Dear colleague,

A liner under tensile stress on one sidewall of a fin pulls the fin over towards that sidewall. The chain of problems below derives the curvature, the tilt and the tip displacement, and ends with a superlattice fin 15 nm wide.

**Conventions.** The fin has width $w$ along $x$, height $H$ along $z$ and a great length along $y$. Its mid-plane is $x=0$, its base is $z=0$, and the film of thickness $t_f$ sits on the sidewall $x=+w/2$. Tensile stress is positive. The deflection $u(z)$ of the mid-plane is positive towards the film, and the curvature is $\kappa=u''$ for small slopes. Forces and moments are counted per unit length along $y$.

**Premises.** The solids are linear elastic and isotropic. The base is rigid, and nothing varies along $y$. Horizontal sections stay plane, as in beam theory, so the zones at the top edge and at the base are not resolved. Stresses that the fin carried before the film was added superpose linearly, so $u$ denotes the change caused by the film.

## Problem 1. How stiff is a long fin?

Find the relation between vertical stress and vertical strain in the fin, and the moment needed to bend it to a curvature $\kappa$.

**Solution.** The rigid base and the uniformity along $y$ forbid any change of length along the fin, so $\varepsilon_{yy}=0$. The sidewalls are free to move, so $\sigma_{xx}=0$. Hooke's law then reads

$$
0=\frac{\sigma_{yy}-\nu\sigma_{zz}}{E},\qquad
\varepsilon_{zz}=\frac{\sigma_{zz}-\nu\sigma_{yy}}{E}.
$$

The first equation gives $\sigma_{yy}=\nu\sigma_{zz}$. Put into the second, it gives

$$
\sigma_{zz}=E'\varepsilon_{zz},\qquad E'=\frac{E}{1-\nu^2}.
$$

The lateral strain follows from the same stresses:

$$
\varepsilon_{xx}=-\frac{\nu(\sigma_{yy}+\sigma_{zz})}{E}=-\frac{\nu(1+\nu)}{E}\,\sigma_{zz}.
$$

We shall need it in Problem 4.

When the fin bends towards $+x$, the material on that side is shortened. With plane sections the strain is therefore

$$
\varepsilon_{zz}(x)=\varepsilon_0-\kappa x ,
$$

where $\varepsilon_0$ is the strain of the mid-plane. The bending moment, counted positive when it bends the fin towards $+x$, is

$$
M=-\int_{-w/2}^{w/2}x\,\sigma_{zz}\,dx=E'\kappa\int_{-w/2}^{w/2}x^2dx=\frac{E'w^3}{12}\,\kappa .
$$

The term in $\varepsilon_0$ drops out because its integrand is odd.

## Problem 2. What curvature does a thin film impose?

The film carries a vertical stress $s_f$. Find $\kappa$ and $\varepsilon_0$ to leading order in $t_f/w$.

**Solution.** Cut the fin and its film at any height and consider the part above the cut. No outside force acts on it, so the total force and the total moment across the cut must vanish. The film contributes a force $s_f t_f$, which to leading order acts at $x=w/2$. Hence

$$
\int_{-w/2}^{w/2}\sigma_{zz}\,dx+s_ft_f=0,\qquad
\int_{-w/2}^{w/2}x\,\sigma_{zz}\,dx+\frac{w}{2}s_ft_f=0 .
$$

With the strain of Problem 1 these become

$$
E'w\,\varepsilon_0=-s_ft_f,\qquad \frac{E'w^3}{12}\kappa=\frac{w}{2}s_ft_f ,
$$

and therefore

$$
\boxed{\;\kappa=\frac{6s_ft_f}{E'w^2}\;},\qquad \varepsilon_0=-\frac{s_ft_f}{E'w}.
$$

For tensile $s_f$ the curvature is positive: the fin leans towards the film. A compressive film makes it lean away.

The strains at the two sidewalls are

$$
\varepsilon_{zz}\!\left(\tfrac{w}{2}\right)=-\frac{4s_ft_f}{E'w},\qquad
\varepsilon_{zz}\!\left(-\tfrac{w}{2}\right)=+\frac{2s_ft_f}{E'w}.
$$

The first value shows how far the film itself relaxes. If its plane-strain modulus is $E_f'$, its stress changes by the fraction $-4(E_f'/E')(t_f/w)$. This is of first order in $t_f/w$, so the stress before and after bending may be exchanged in the leading-order result, but not beyond it.

A second thin film on the opposite sidewall has the lever arm $-w/2$. By superposition, $s_ft_f$ in the formula for $\kappa$ is then replaced by the difference of the two products of stress and thickness. Equal films on both sides give no curvature.

## Problem 3. How far does the tip move?

The fin is clamped at its base, so $u(0)=0$ and $u'(0)=0$. Find the tip displacement and the tip tilt, first for any curvature $\kappa(z)$ and then for the constant one of Problem 2.

**Solution.** One integration gives the slope, and a second gives the displacement:

$$
u'(H)=\int_0^H\kappa(z)\,dz,\qquad
u(H)=\int_0^H\!\!\int_0^{q}\kappa(z)\,dz\,dq .
$$

In the double integral a given $z$ contributes for every $q$ between $z$ and $H$. Exchanging the order of integration yields

$$
u(H)=\int_0^H(H-z)\,\kappa(z)\,dz .
$$

A piece of fin near the base thus counts for more than an equal piece near the top, because it swings everything above it.

For constant curvature,

$$
\boxed{\;u(H)=\frac{\kappa H^2}{2}=\frac{3s_ft_fH^2}{E'w^2}\;},\qquad
\theta=u'(H)=\kappa H=\frac{6s_ft_fH}{E'w^2}.
$$

The tilt $\theta$ of the tip is twice the ratio $u(H)/H$. If you measure the tip displacement and divide by the height, you get the mean tilt, which is half the tilt at the top.

## Problem 4. Which modulus belongs to a superlattice?

The fin now consists of $n$ pairs of layers, all of thickness $d$, so $H=2nd$. Each pair has a sacrificial layer (S) below and a channel layer (C) above. Take the ratio $c=\nu(1+\nu)/E$ to be the same in both kinds of layer. Find the modulus that replaces $E'$ in the tip displacement and in the tilt, for a thin film of uniform stress.

**Solution.** The force and moment balance of Problem 2 does not contain the modulus until strains are inserted. Every layer therefore carries the same stress,

$$
\sigma_{zz}=a-bx,\qquad a=-\frac{s_ft_f}{w},\qquad b=\frac{6s_ft_f}{w^2}.
$$

We must check that the layers still fit together. With $z$ counted from the bottom of a layer, the displacements

$$
\xi_x=\frac{bz^2}{2E'}-c\left(ax-\frac{bx^2}{2}\right),\qquad
\xi_z=\frac{(a-bx)z}{E'}
$$

give $\varepsilon_{xx}=-c\,\sigma_{zz}$ and $\varepsilon_{zz}=\sigma_{zz}/E'$, as Problem 1 demands. The shear strain vanishes, because $\partial_z\xi_x=bz/E'$ and $\partial_x\xi_z=-bz/E'$ cancel. At the top of the layer $\xi_z$ is linear in $x$, so the interface stays plane. The lateral stretching along the interface depends on $c$ but not on $E'$. With a common $c$ it is equal on both sides, and the next layer fits after a rigid shift and rotation.

Each layer thus has its own curvature $b/E'$, with $E'_S$ or $E'_C$ for the modulus. Number the layers $k=0,1,\dots,2n-1$ from the base. The weight of layer $k$ in the tip displacement is

$$
\int_{kd}^{(k+1)d}(H-z)\,dz=d^2\left(2n-k-\tfrac12\right).
$$

The sacrificial layers have even $k=2i$, and the channel layers have odd $k=2i+1$. Their sums are

$$
\sum_{i=0}^{n-1}\left(2n-2i-\tfrac12\right)=n^2+\tfrac n2,\qquad
\sum_{i=0}^{n-1}\left(2n-2i-\tfrac32\right)=n^2-\tfrac n2 .
$$

With $d=H/(2n)$ the tip displacement keeps its earlier form,

$$
u(H)=\frac{3s_ft_fH^2}{E'_u w^2},\qquad
\frac1{E'_u}=\frac{p_S}{E'_S}+\frac{p_C}{E'_C},
$$

$$
p_S=\frac12+\frac1{4n},\qquad p_C=\frac12-\frac1{4n}.
$$

The tilt weighs all heights equally, so

$$
\theta=\frac{6s_ft_fH}{E'_\theta w^2},\qquad
\frac1{E'_\theta}=\frac12\left(\frac1{E'_S}+\frac1{E'_C}\right).
$$

Compliances are averaged, not moduli. The sacrificial layers have the larger weight, $p_S>p_C$, because the lowest layer is one of them.

## Problem 5. What if the film is not thin?

Let $s_0$ be the vertical stress of the film while the fin is held straight and unstrained. Find the curvature of a uniform fin for any $r=t_f/w$ and any $m=E_f'/E'$.

**Solution.** On release, film and fin share the strain $\varepsilon_0-\kappa x$. The fin then carries $E'(\varepsilon_0-\kappa x)$ and the film carries $s_0+E_f'(\varepsilon_0-\kappa x)$. The film extends from $x=w/2$ to $x=w/2+t_f$. Dividing the force balance by $E'w$ and the moment balance by $E'w^2$ gives

$$
(1+mr)\,\varepsilon_0-\frac{mr(1+r)}{2}\,\kappa w+\frac{s_0}{E'}r=0,
$$

$$
\frac{mr(1+r)}{2}\,\varepsilon_0-\left[\frac1{12}+m\left(\frac r4+\frac{r^2}2+\frac{r^3}3\right)\right]\kappa w+\frac{s_0}{E'}\frac{r(1+r)}2=0 .
$$

Solve the first equation for $\varepsilon_0$, insert it into the second and multiply by $12(1+mr)$:

$$
\left[(1+3mr+6mr^2+4mr^3)(1+mr)-3m^2r^2(1+r)^2\right]\kappa w=\frac{6s_0}{E'}\,r(1+r).
$$

In the bracket the terms $m^2r^2$ and $m^2r^3$ cancel, and $m^2r^4$ remains. Hence

$$
\boxed{\;\kappa=\frac{6s_0t_f}{E'w^2}\,g(m,r)\;},\qquad
g=\frac{1+r}{1+4mr+6mr^2+4mr^3+m^2r^4}.
$$

For $r\to0$ at fixed $m$ we have $g\to1$, which is the result of Problem 2. The first correction is $g\approx1+(1-4m)r$. The $+r$ comes from the longer lever arm of a thick film, and the $-4mr$ is the relaxation found in Problem 2. For $m\ge\tfrac14$ the denominator exceeds the numerator at every $r>0$, so the thin-film formula with $s_0$ then overestimates the curvature.

## Problem 6. The superlattice fin with a one-sided liner

A model superlattice fin is 15 nm wide and has 4 pairs of layers, each layer 10 nm thick. A liner 2 nm thick covers one sidewall from base to top. Find the tip displacement and the tilt, and the liner stress that keeps the tip within 0.5 nm of its place.

The elastic data are assumed values of the model:

| Assumed quantity | Value |
|---|---|
| liner stress $s_0$, fin held straight | 1 GPa |
| channel layer, $E_C$ | 160 GPa |
| channel layer, $\nu_C$ | 0.25 |
| sacrificial layer, $E_S$ | 140 GPa |
| liner, $E_f$ | 200 GPa |
| liner, $\nu_f$ | 0.25 |

The Poisson ratio of the sacrificial layer is fixed by the condition of a common $c$ in Problem 4.

**Solution.** *Moduli.* The condition $\nu_S(1+\nu_S)=(E_S/E_C)\,\nu_C(1+\nu_C)$ has the positive root

$$
\nu_S=\frac{-1+\sqrt{1+4(E_S/E_C)\,\nu_C(1+\nu_C)}}{2},
$$

which is 0.223. The plane-strain moduli are 171 GPa for the channel layers, 147 GPa for the sacrificial layers and 213 GPa for the liner. The height is 80 nm. Problem 4 gives $E'_u$ as 156.7 GPa and $E'_\theta$ as 158.2 GPa.

*Thin-film estimate.* With $s_f=s_0$ the formulas of Problem 4 give a tip displacement of 1.09 nm and a tip tilt of 27.0 mrad.

*Finite liner thickness.* Here $r$ is 0.133. The modulus ratio $m$ is 1.25 in a channel layer and 1.45 in a sacrificial layer. Both exceed $\tfrac14$, so the estimate is too large. Give each layer the local balance of Problem 5, with plane sections as before. The factor $g$ is 0.625 in the channel layers and 0.584 in the sacrificial layers. Weighting the layers as in Problem 4,

$$
u(H)=\frac{3s_0t_fH^2}{w^2}\left(p_S\frac{g_S}{E'_S}+p_C\frac{g_C}{E'_C}\right),\qquad
\theta=\frac{3s_0t_fH}{w^2}\left(\frac{g_S}{E'_S}+\frac{g_C}{E'_C}\right).
$$

The tip moves by **0.654 nm** towards the liner, and the tilt at the top is **16.3 mrad**. The thin-film estimate of the displacement is larger by a factor of 1.67.

How thin must the liner be for the thin-film estimate to hold? The tip displacement is plotted against $t_f$ from both formulas, with the fin width held at 15 nm, its height at 80 nm, the liner stress $s_0$ at 1 GPa and the elastic data as in the table. The two curves agree only near zero thickness and then separate steadily, and the finite-thickness curve passes the permitted displacement at a thicker liner than the estimate does, though still below 2 nm.

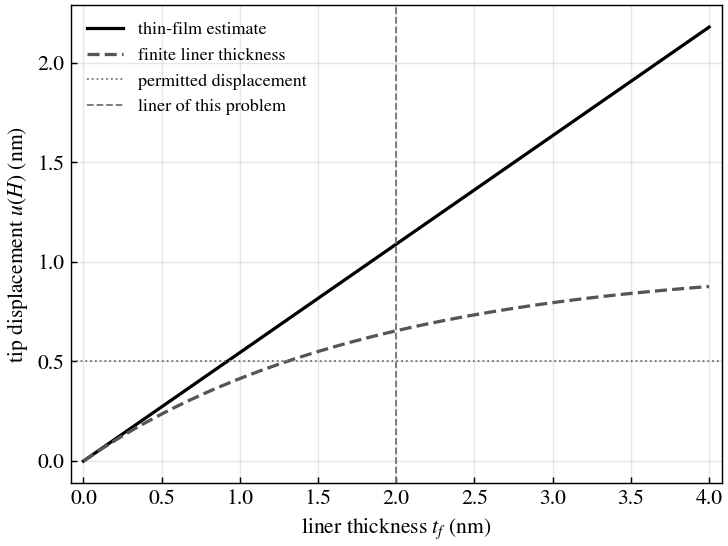

*Permitted stress.* The displacement is proportional to $s_0$. The tip therefore stays within 0.5 nm as long as the magnitude of the liner stress does not exceed

$$
s_{\max}=s_0\,\frac{u_{\max}}{u(H)},
$$

with $u_{\max}$ the permitted displacement. This is 0.765 GPa, less than the assumed stress, so the liner of this model breaks the tolerance. To meet it at the same thickness, the stress must fall by 23.5 percent.